## Problem: dose-to-clear drift in a cooled developer

A model PMMA film of thickness $d=100$ nm is exposed to electrons and developed for $t=50$ s in a cooled ketone-alcohol mixture. Let $C$ be the ketone volume fraction, $T$ the absolute temperature and $E$ the number of incident electrons per area.

**Model.** The dissolution rate is uniform through the depth and constant in time:

$$R=B\,C^{p}\,e^{-E_a/(k_BT)}\left(\frac{E}{E_r}\right)^{g}.$$

$B$ is a rate; $B,p,E_a,g$ do not depend on $C$, $T$ or $E$.

**Assumed parameters.**

- $p=3$, $g=4$, $E_a=0.5$ eV
- reference dose $E_r=20$ nm$^{-2}$
- rate $R_1=1$ nm/s at $E=E_r$, $C_1=0.25$, $T_1=273$ K; this fixes $B$

**Find**

1. the dose to clear $E_0$ at $(C_1,T_1)$;
2. its logarithmic sensitivities to $C$ and $T$ there;
3. its change when the bath drifts to $C_2=0.26$, $T_2=275$ K, with $d$ and $t$ fixed;
4. the same change for an assumed $g=8$, with $p$ and $E_a$ unchanged.

## Solution

**Dose to clear.** The film just clears when $Rt=d$. Solving for the dose:

$$E_0=E_r\left(\frac{d}{B\,t\,C^{p}}\right)^{1/g}e^{E_a/(g k_BT)}.$$

At $(C_1,T_1)$ the rate is $R_1(E/E_r)^g$, so

$$E_0=E_r\left(\frac{d}{R_1t}\right)^{1/g}=20\ \mathrm{nm^{-2}}\left(\frac{100\ \mathrm{nm}}{1\ \mathrm{nm/s}\times 50\ \mathrm{s}}\right)^{1/4}=23.8\ \mathrm{nm^{-2}}.$$

**Sensitivities.** Take the logarithm:

$$\ln\frac{E_0}{E_r}=\frac1g\left[\ln\frac{d}{Bt}-p\ln C+\frac{E_a}{k_BT}\right].$$

Differentiate at fixed $d$ and $t$, holding the other bath variable constant:

$$\frac{\partial\ln E_0}{\partial\ln C}=-\frac pg=−0.750,$$

$$\frac{\partial\ln E_0}{\partial T}=-\frac{E_a}{g k_BT^2}.$$

With $E_a/k_B=5802$ K, the second is

$$-\frac{5802\ \mathrm{K}}{4\times(273\ \mathrm{K})^2}=−0.0195\ \mathrm{K^{-1}}.$$

For $p>0$ and $E_a>0$, a richer or warmer developer lowers the dose to clear.

**Finite drift.** Subtract the logarithms at the two bath states; $B$, $d$ and $t$ cancel:

$$\ln\frac{E_0'}{E_0}=-\frac1g\left[p\ln\frac{C_2}{C_1}+\frac{E_a}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

- Concentration term: $-0.0294$
- Temperature term: $-0.0386$
- Sum: $-0.0681$

Hence $E_0'=22.2$ nm$^{-2}$, a change of $-6.58$ %.

**Role of contrast.** For $E\le E_0$ the remaining thickness fraction is

$$h=1-\frac{Rt}{d}=1-\left(\frac{E}{E_0}\right)^g.$$

Its slope on approaching $E_0$ from below is $-dh/d\ln E=g$. Thus $g$ is the contrast on a natural-log dose scale; on a $\log_{10}$ scale the contrast is $g\ln 10$.

The bracket in the drift formula does not contain $g$. At fixed $p$ and $E_a$ the logarithmic drift therefore scales as $1/g$. Going from $g=4$ to $g=8$ halves it to $-0.0340$, a dose change of $-3.35$ %.

The relative change of the dose to clear, $E_0'/E_0-1$, is plotted against $g$ for the bath drift from $C_1=0.25$, $T_1=273$ K to $C_2=0.26$, $T_2=275$ K, and for the temperature and concentration changes taken alone, with $p=3$, $E_a=0.5$ eV, $d$ and $t$ held fixed. All three curves approach zero as $g$ grows, and at every $g$ shown the temperature change lowers the dose more than the concentration change does.

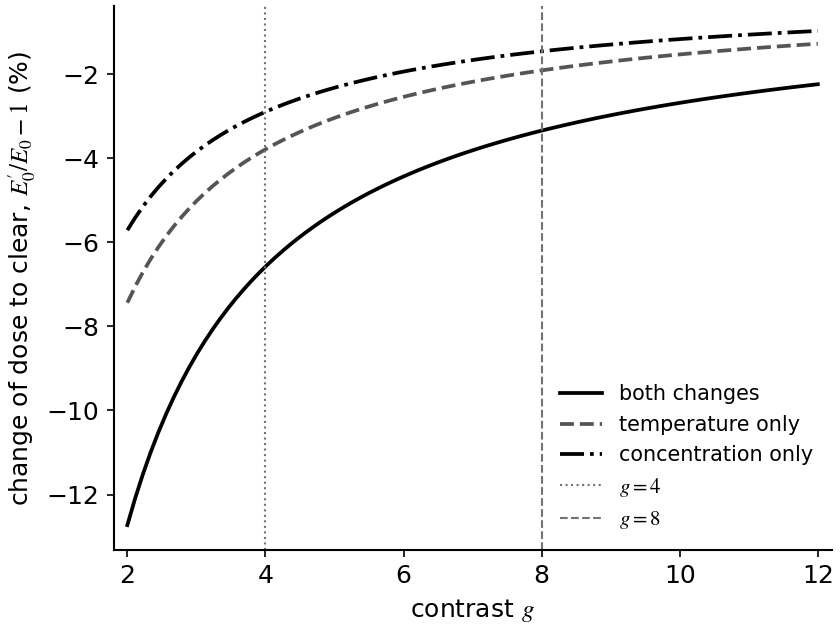

**Result.** In this model, higher contrast suppresses the relative drift of the dose to clear, provided $p$ and $E_a$ stay the same.